# Fourth- and sixth-order cubic harmonics

## Conventions and statement

Let $x,y,z$ be right-handed coordinates along the fourfold axes of a regular octahedron centred at the origin, and let $r,\theta,\varphi$ be the corresponding polar coordinates. The group $O_h$ consists of the 48 operations that permute $x,y,z$ and change their signs. A function has symmetry $A_{1g}$ if all of them leave it unchanged. It has order $l$ if it is a linear combination of the spherical harmonics $Y_{lm}$ with that $l$.

The harmonics are orthonormal and carry the Condon–Shortley phase. For $m\ge0$,

$$Y_{lm}=(-1)^mN_l\sqrt{\frac{(l-m)!}{(l+m)!}}\,\sin^m\theta\,P_l^{(m)}(\cos\theta)\,e^{im\varphi},\qquad Y_{l,-m}=(-1)^mY_{lm}^*, \tag{1}$$

where $N_l=\sqrt{(2l+1)/4\pi}$ and $P_l^{(m)}$ is the $m$th derivative of the Legendre polynomial.

The threefold frame has right-handed coordinates $\xi,\eta,\zeta$ along

$$\mathbf e_\xi=\frac{s}{\sqrt6}(-1,-1,2),\qquad \mathbf e_\eta=\frac{s}{\sqrt2}(1,-1,0),\qquad \mathbf e_\zeta=\frac1{\sqrt3}(1,1,1), \tag{2}$$

with $s=+1$ or $-1$. A tilde marks a quantity formed in this frame. For $s=+1$ the three vertices with $\zeta>0$ lie at azimuths $0$ and $\pm2\pi/3$. The choice $s=-1$ turns the frame by $\pi$ about $\zeta$.

**A. Fourfold axis.** Among the orders $1\le l\le7$, there is one $A_{1g}$ function at $l=4$ and one at $l=6$, each up to a constant factor, and none at the other orders. They are

$$K_4=Y_{40}+\sqrt{\tfrac5{14}}\,(Y_{44}+Y_{4,-4}),\qquad K_6=Y_{60}-\sqrt{\tfrac72}\,(Y_{64}+Y_{6,-4}). \tag{3}$$

With $S=x^4+y^4+z^4$ and $T=x^2y^2z^2$, their Cartesian forms are

$$\begin{aligned}r^4K_4&=\tfrac52N_4f_4,& f_4&=S-\tfrac35r^4,\\ r^6K_6&=\tfrac{231}2N_6f_6,& f_6&=T+\tfrac1{22}r^2S-\tfrac{17}{462}r^6.\end{aligned} \tag{4}$$

**B. Threefold axis.** The same two functions are

$$\begin{aligned}K_4&=-\tfrac23\Big[\tilde Y_{40}+s\sqrt{\tfrac{10}7}\,(\tilde Y_{43}-\tilde Y_{4,-3})\Big],\\ K_6&=\tfrac{16}9\Big[\tilde Y_{60}-s\tfrac{\sqrt{210}}{24}(\tilde Y_{63}-\tilde Y_{6,-3})+\tfrac{\sqrt{231}}{24}(\tilde Y_{66}+\tilde Y_{6,-6})\Big].\end{aligned} \tag{5}$$

**C. Stevens form.** Within one angular-momentum multiplet, $K_4$ and $K_6$ act as multiples of

$$\begin{aligned}O_4^0+5O_4^4&=-\tfrac23\big(\tilde O_4^0-20\sqrt2\,s\,\tilde O_4^3\big),\\ O_6^0-21O_6^4&=\tfrac{16}9\big(\tilde O_6^0+\tfrac{35\sqrt2}4s\,\tilde O_6^3+\tfrac{77}8\tilde O_6^6\big),\end{aligned} \tag{6}$$

respectively, where the Stevens operators $O_l^m$ are those defined in step 5.

## Proof

### 1. The invariant harmonic polynomials

Multiplication by $r^l$ maps the functions of order $l$ one to one onto the homogeneous polynomials of degree $l$ that satisfy Laplace's equation. Since $r$ is invariant, the problem is to find the harmonic polynomials that $O_h$ leaves unchanged.

Invariance under the sign changes makes a polynomial even in each coordinate, which excludes every odd $l$. Invariance under the permutations then makes it a symmetric polynomial in $x^2,y^2,z^2$. By the fundamental theorem on symmetric polynomials it is a polynomial in

$$x^2+y^2+z^2=r^2,\qquad x^2y^2+y^2z^2+z^2x^2=\tfrac12(r^4-S),\qquad x^2y^2z^2=T.$$

The invariants of degree 2 are therefore the multiples of $r^2$. Those of degree 4 are spanned by $r^4$ and $S$, and those of degree 6 by $r^6$, $r^2S$ and $T$.

Direct differentiation gives

$$\nabla^2r^n=n(n+1)r^{n-2},\qquad \nabla^2S=12r^2,\qquad \nabla^2T=r^4-S.$$

Euler's theorem gives $\mathbf r\cdot\nabla S=4S$, so that

$$\nabla^2(r^2S)=6S+4\,\mathbf r\cdot\nabla S+r^2\nabla^2S=22S+12r^4.$$

At degree 2, $\nabla^2r^2=6$, and no nonzero invariant is harmonic. At degree 4, $\nabla^2(aS+br^4)=(12a+20b)r^2$ vanishes when $b=-3a/5$, which gives $f_4$. At degree 6,

$$\nabla^2(aT+br^2S+cr^6)=(22b-a)S+(a+12b+42c)r^4.$$

The polynomials $S$ and $r^4$ are linearly independent, because $S$ is not constant on a sphere. Both brackets must then vanish, so $b=a/22$ and $c=-17a/462$, which gives $f_6$. In each case one overall factor remains free. This proves the count in statement A.

### 2. Polynomials for the spherical harmonics

Put $\rho^2=x^2+y^2=r^2-z^2$ and $c_m=\operatorname{Re}(x+iy)^m=\rho^m\cos m\varphi$. Define the real functions $W_{l0}=Y_{l0}$ and, for $m>0$,

$$W_{lm}=Y_{lm}+(-1)^mY_{l,-m}=2\operatorname{Re}Y_{lm}.$$

Insert into (1) the polynomials

$$P_4(u)=\tfrac18(35u^4-30u^2+3),\qquad P_6(u)=\tfrac1{16}(231u^6-315u^4+105u^2-5)$$

and their derivatives, with $u=z/r$. The result has the form $r^lW_{lm}=N_l\,n_{lm}\,p_{lm}$, with the following entries.

| $l,m$ | $p_{lm}$ | $n_{lm}$ |
|---|---|---|
| 4, 0 | $35z^4-30z^2r^2+3r^4$ | $1/8$ |
| 4, 3 | $z\,c_3$ | $-\sqrt{35}/2$ |
| 4, 4 | $c_4$ | $\sqrt{70}/8$ |
| 6, 0 | $231z^6-315z^4r^2+105z^2r^4-5r^6$ | $1/16$ |
| 6, 3 | $(11z^3-3zr^2)\,c_3$ | $-\sqrt{105}/8$ |
| 6, 4 | $(11z^2-r^2)\,c_4$ | $3\sqrt{14}/16$ |
| 6, 6 | $c_6$ | $\sqrt{231}/16$ |

The negative signs at $m=3$ come from the factor $(-1)^m$ in (1). A combination of these polynomials with coefficients $b_m$ is converted to harmonics by

$$N_l\,n_{l0}\Big(p_{l0}+\sum_{m>0}b_m\,p_{lm}\Big)=r^l\Big(Y_{l0}+\sum_{m>0}b_m\frac{n_{l0}}{n_{lm}}W_{lm}\Big). \tag{7}$$

The table and (7) hold equally in the threefold frame, with $\xi,\eta,\zeta$ in place of $x,y,z$.

### 3. Expansion about the fourfold axis

From $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$ follow $x^2y^2=(\rho^4-c_4)/8$ and $x^4+y^4=(3\rho^4+c_4)/4$. Eliminating $\rho^2$ gives

$$S=\tfrac74z^4-\tfrac32z^2r^2+\tfrac34r^4+\tfrac14c_4,\qquad T=\tfrac18z^2\big[(r^2-z^2)^2-c_4\big].$$

Substitution into the definitions of $f_4$ and $f_6$ yields

$$f_4=\tfrac74z^4-\tfrac32z^2r^2+\tfrac3{20}r^4+\tfrac14c_4,$$

$$f_6=\tfrac18z^6-\tfrac{15}{88}z^4r^2+\tfrac5{88}z^2r^4-\tfrac5{1848}r^6-\tfrac1{88}(11z^2-r^2)c_4.$$

Comparison with the table shows that

$$f_4=\tfrac1{20}(p_{40}+5p_{44}),\qquad f_6=\tfrac1{1848}(p_{60}-21p_{64}). \tag{8}$$

By (7), the coefficient of $W_{44}$ is $5/\sqrt{70}=\sqrt{5/14}$, and that of $W_{64}$ is $-21/(3\sqrt{14})=-\sqrt{7/2}$. These are the coefficients in (3). The overall factors are $20n_{40}=5/2$ and $1848\,n_{60}=231/2$, as in (4). Statement A is proved.

### 4. Expansion about the threefold axis

By (2), the three cube coordinates are $w+v_1$, $w+v_2$ and $w+v_3$, where

$$w=\frac{\zeta}{\sqrt3},\qquad v_i=s\sqrt{\tfrac23}\,\tilde\rho\cos(\tilde\varphi-\varphi_i),\qquad \varphi_i=\tfrac{2\pi}3,\,-\tfrac{2\pi}3,\,0.$$

The three cosines have sum zero, sum of squares $3/2$ and product $\tfrac14\cos3\tilde\varphi$. Hence

$$\sum_iv_i=0,\qquad \sum_iv_i^2=\tilde\rho^2,\qquad q\equiv v_1v_2v_3=\frac{s\,\tilde c_3}{3\sqrt6}.$$

The $v_i$ are thus the roots of $v^3-\tfrac12\tilde\rho^2v-q=0$. Summing this equation over the roots gives $\sum v_i^3=3q$. Multiplying it by $v$ before summing gives $\sum v_i^4=\tilde\rho^4/2$.

The binomial theorem and $\tilde\rho^2=r^2-\zeta^2$ now give

$$S=3w^4+6w^2\tilde\rho^2+12wq+\tfrac12\tilde\rho^4=-\tfrac76\zeta^4+\zeta^2r^2+\tfrac12r^4+\tfrac{2\sqrt2}3s\,\zeta\tilde c_3.$$

Subtracting $3r^4/5$ and comparing with the table, we obtain

$$f_4=-\tfrac1{30}\big(\tilde p_{40}-20\sqrt2\,s\,\tilde p_{43}\big). \tag{9}$$

For the sixth order, the product of the three coordinates is

$$xyz=w^3-\tfrac12w\tilde\rho^2+q=\frac{5\zeta^3-3\zeta r^2+\sqrt2\,s\,\tilde c_3}{6\sqrt3}.$$

Squaring it, with $s^2=1$ and $2\tilde c_3^{\,2}=\tilde\rho^6+\tilde c_6$, gives

$$T=\tfrac1{108}\big[24\zeta^6-27\zeta^4r^2+6\zeta^2r^4+r^6+2\sqrt2\,s(5\zeta^3-3\zeta r^2)\tilde c_3+\tilde c_6\big].$$

Adding $r^2S/22-17r^6/462$ gives

$$f_6=\tfrac29\zeta^6-\tfrac{10}{33}\zeta^4r^2+\tfrac{10}{99}\zeta^2r^4-\tfrac{10}{2079}r^6+\tfrac{5\sqrt2}{594}s(11\zeta^3-3\zeta r^2)\tilde c_3+\tfrac1{108}\tilde c_6,$$

which is

$$f_6=\tfrac2{2079}\big(\tilde p_{60}+\tfrac{35\sqrt2}4s\,\tilde p_{63}+\tfrac{77}8\tilde p_{66}\big). \tag{10}$$

The prefactors in (9) and (10), divided by those in (8), are $-2/3$ and $16/9$. By (7), the coefficients of $\tilde W_{43}$, $\tilde W_{63}$ and $\tilde W_{66}$ are

$$\frac{-20\sqrt2\,s}{-4\sqrt{35}}=s\sqrt{\tfrac{10}7},\qquad \frac{35\sqrt2\,s/4}{-2\sqrt{105}}=-s\frac{\sqrt{210}}{24},\qquad \frac{77/8}{\sqrt{231}}=\frac{\sqrt{231}}{24}.$$

Statement B is proved.

By orthonormality, the squared norm of each function on the unit sphere is the sum of its squared coefficients. Equations (3) and (5) both give $12/7$ for $K_4$ and $8$ for $K_6$. The normalised functions are therefore $\sqrt{7/12}\,K_4$ and $K_6/\sqrt8$.

### 5. Operator equivalents

Let $\mathbf J$ be an angular momentum in units of $\hbar$, with $J_\pm=J_x\pm iJ_y$. To form $O_l^m$, expand $p_{lm}$ in monomials of $x,y,z$, using $r^2=x^2+y^2+z^2$. Then replace each monomial by the corresponding product of $J_x,J_y,J_z$, averaged over all orderings of its factors. With $[J_z,J_\pm]=\pm J_\pm$, this rule gives

$$O_4^4=\tfrac12(J_+^4+J_-^4),\qquad O_4^3=\tfrac14\big[J_z(J_+^3+J_-^3)+(J_+^3+J_-^3)J_z\big]. \tag{11}$$

An averaged product is linear in each factor, so the operator assigned to a polynomial does not depend on the Cartesian frame in which it is expanded. Equating (8) with (9) and (10) therefore gives the two operator identities (6).

For the same reason, the operators assigned to $r^lY_{lm}$ form an irreducible tensor of rank $l$. This tensor is nonzero in a multiplet with $2J\ge l$, because $J_+^l$ is nonzero there. By the Wigner–Eckart theorem, the matrix of any rank-$l$ tensor within that multiplet is proportional to it, with one constant for all components. For $2J<l$ both matrices vanish by the triangle rule. Statement C is proved.

## An octahedron of point charges

### The potential

Place six charges $-Qe$ at the points $\mathbf R_i$ that lie a distance $d$ from the origin on the $\pm x,\pm y,\pm z$ axes. Here $e$ is the elementary charge, and $\kappa=Qe^2/4\pi\varepsilon_0$ in SI units. For $r<d$, the Legendre expansion of an electron's potential energy is

$$V=\sum_{i=1}^6\frac{\kappa}{|\mathbf r-\mathbf R_i|}=\kappa\sum_{l=0}^\infty\frac{r^l}{d^{l+1}}\sum_{i=1}^6P_l(\cos\gamma_i), \tag{12}$$

where $\gamma_i$ is the angle between $\mathbf r$ and $\mathbf R_i$.

Each inner sum has order $l$ by the addition theorem, and it is invariant because $O_h$ permutes the charges. By statement A, the sums for $l=4$ and $6$ are multiples of $K_4$ and $K_6$. On the $z$ axis $K_l=N_l$, while the sum equals $2+4P_l(0)$, which is $7/2$ for $l=4$ and $3/4$ for $l=6$. Thus

$$V=\frac\kappa d\Big[6+\frac72\Big(\frac rd\Big)^4\frac{K_4}{N_4}+\frac34\Big(\frac rd\Big)^6\frac{K_6}{N_6}+\dots\Big], \tag{13}$$

where the omitted terms have even $l\ge8$. On the $\zeta$ axis, (5) gives $K_4/N_4=-2/3$ and $K_6/N_6=16/9$. Along [111] the coefficients of $(r/d)^4$ and $(r/d)^6$ in the bracket are therefore $-7/3$ and $4/3$.

### The levels of one d electron

Take one electron with orbital angular momentum $J=2$, no spin–orbit coupling, and a radial function that vanishes for $r\ge d$. Treat $V$ in first-order degenerate perturbation theory and omit the constant $6\kappa/d$. The terms with $l>4$ have no matrix elements in this multiplet, by the triangle rule.

Let $|M\rangle$ be the state with angular part $Y_{2M}$. By step 5, $p_{4m}$ acts as $\lambda\langle r^4\rangle O_4^m$, where $\langle r^4\rangle$ is the radial mean and $\lambda$ is a constant. The ladder elements $\langle M+1|J_+|M\rangle=\sqrt{6-M(M+1)}$ and (11) give

$$\langle2|O_4^4|{-2}\rangle=12,\qquad \langle\pm2|O_4^3|{\mp1}\rangle=\pm3.$$

Direct integration gives

$$\langle2|p_{44}|{-2}\rangle=\tfrac{15}{32}\langle r^4\rangle\int_{-1}^1(1-u^2)^4\,du=\tfrac8{21}\langle r^4\rangle,$$

so $\lambda=2/63$.

For $|M|=2,1,0$, the probability densities in $u=\cos\theta$ are $\tfrac{15}{16}(1-u^2)^2$, $\tfrac{15}4u^2(1-u^2)$ and $\tfrac58(3u^2-1)^2$. The corresponding means of $35u^4-30u^2+3$ are $8/21$, $-32/21$ and $16/7$. Division by $\lambda$ gives the diagonal elements $12$, $-48$ and $72$ of $O_4^0$.

By (4) and (8), the fourth-order term of (13) is $7\kappa(p_{40}+5p_{44})/16d^5$. The crystal-field Hamiltonian is then

$$H=B\,(O_4^0+5O_4^4)=\tilde B_4^0\tilde O_4^0+\tilde B_4^3\tilde O_4^3,$$

$$B=\frac{\kappa\langle r^4\rangle}{72\,d^5},\qquad \tilde B_4^0=-\tfrac23B,\qquad \tilde B_4^3=\tfrac{40\sqrt2}3sB. \tag{14}$$

Now quantise along $\zeta$, so that $|M\rangle$ has angular part $\tilde Y_{2M}$. The state $|0\rangle$ is uncoupled and has energy $-48B$. The pairs $|{\pm2}\rangle,|{\mp1}\rangle$ have the matrices

$$B\begin{pmatrix}-8&\pm40\sqrt2\,s\\ \pm40\sqrt2\,s&32\end{pmatrix},$$

whose characteristic equation is $(E+48B)(E-72B)=0$. The five states form a triplet and a doublet:

$$\begin{aligned}t_{2g}:\quad&E=-48B,&&|0\rangle,\quad\sqrt{\tfrac23}\,|{\pm2}\rangle\mp s\sqrt{\tfrac13}\,|{\mp1}\rangle,\\ e_g:\quad&E=72B,&&\sqrt{\tfrac13}\,|{\pm2}\rangle\pm s\sqrt{\tfrac23}\,|{\mp1}\rangle.\end{aligned} \tag{15}$$

The sign $s$ enters the coefficients of the states and drops out of the energies. The splitting is

$$\Delta=120B=\frac{5\kappa\langle r^4\rangle}{3d^5}. \tag{16}$$

## Numerical illustration: a spinel B site along [111]

Consider a model of the octahedral B site in a spinel-type memory-oxide film whose normal is the threefold axis [111]. The site is assumed to be a regular octahedron of point charges with $Q$ = 2 and $d$ = 2.0 Å. It holds one d electron with an assumed $\langle r^4\rangle$ = 0.5 Å⁴. All the following values belong to this model.

The energy scale of (13) is $\kappa/d$ = 14.4 eV. At $r$ = 0.5 Å, the table compares the two cubic-harmonic terms with $V-6\kappa/d$ computed from the six Coulomb terms in (12). Energies are in meV.

| Direction | $l=4$ term | $l=6$ term | Their sum | Coulomb sum |
|---|---|---|---|---|
| [001] | 196.87 | 2.64 | 199.51 | 200.20 |
| [111] | -131.25 | 4.69 | -126.56 | -126.38 |

The [111] entries of the two terms are $-2/3$ and $16/9$ times their [001] entries. At this radius the two terms reproduce the Coulomb sum to within one percent in both directions.

How far from the centre do the two cubic harmonics describe the potential? The plot follows $V-6\kappa/d$ outwards along [001] and [111] for $Q$ = 2 and $d$ = 2.0 Å, comparing the Coulomb sum with the $l=4$ term alone and with the sum of the $l=4$ and $l=6$ terms. The sixth-order term improves the agreement in both directions, but beyond about $r=d/2$ the omitted orders become visible, most clearly along [001], where the electron approaches a charge.

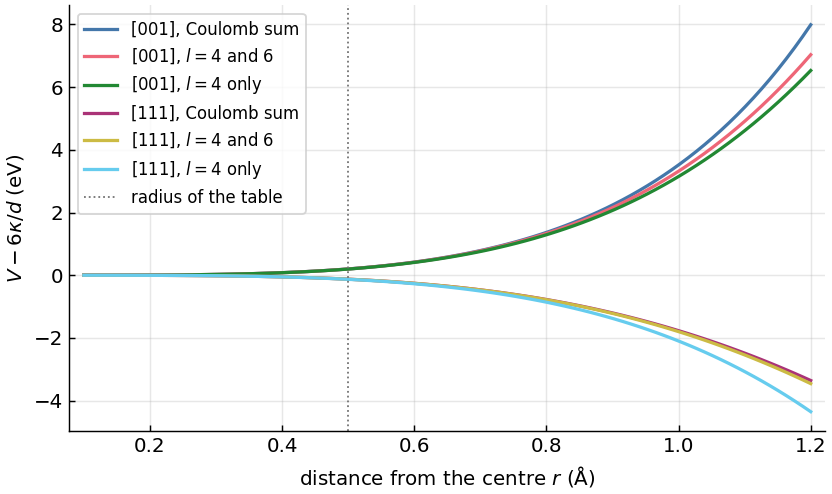

Equation (14) gives $B$ = 6.25 meV. With the film normal as quantisation axis and $s=+1$, the Stevens coefficients are $\tilde B_4^0$ = −4.17 meV and $\tilde B_4^3$ = 118 meV; for $s=-1$ the second changes sign. For either choice, (15) places the $t_{2g}$ triplet at −0.300 eV and the $e_g$ doublet at 0.450 eV, and the splitting (16) is $\Delta$ = 0.750 eV.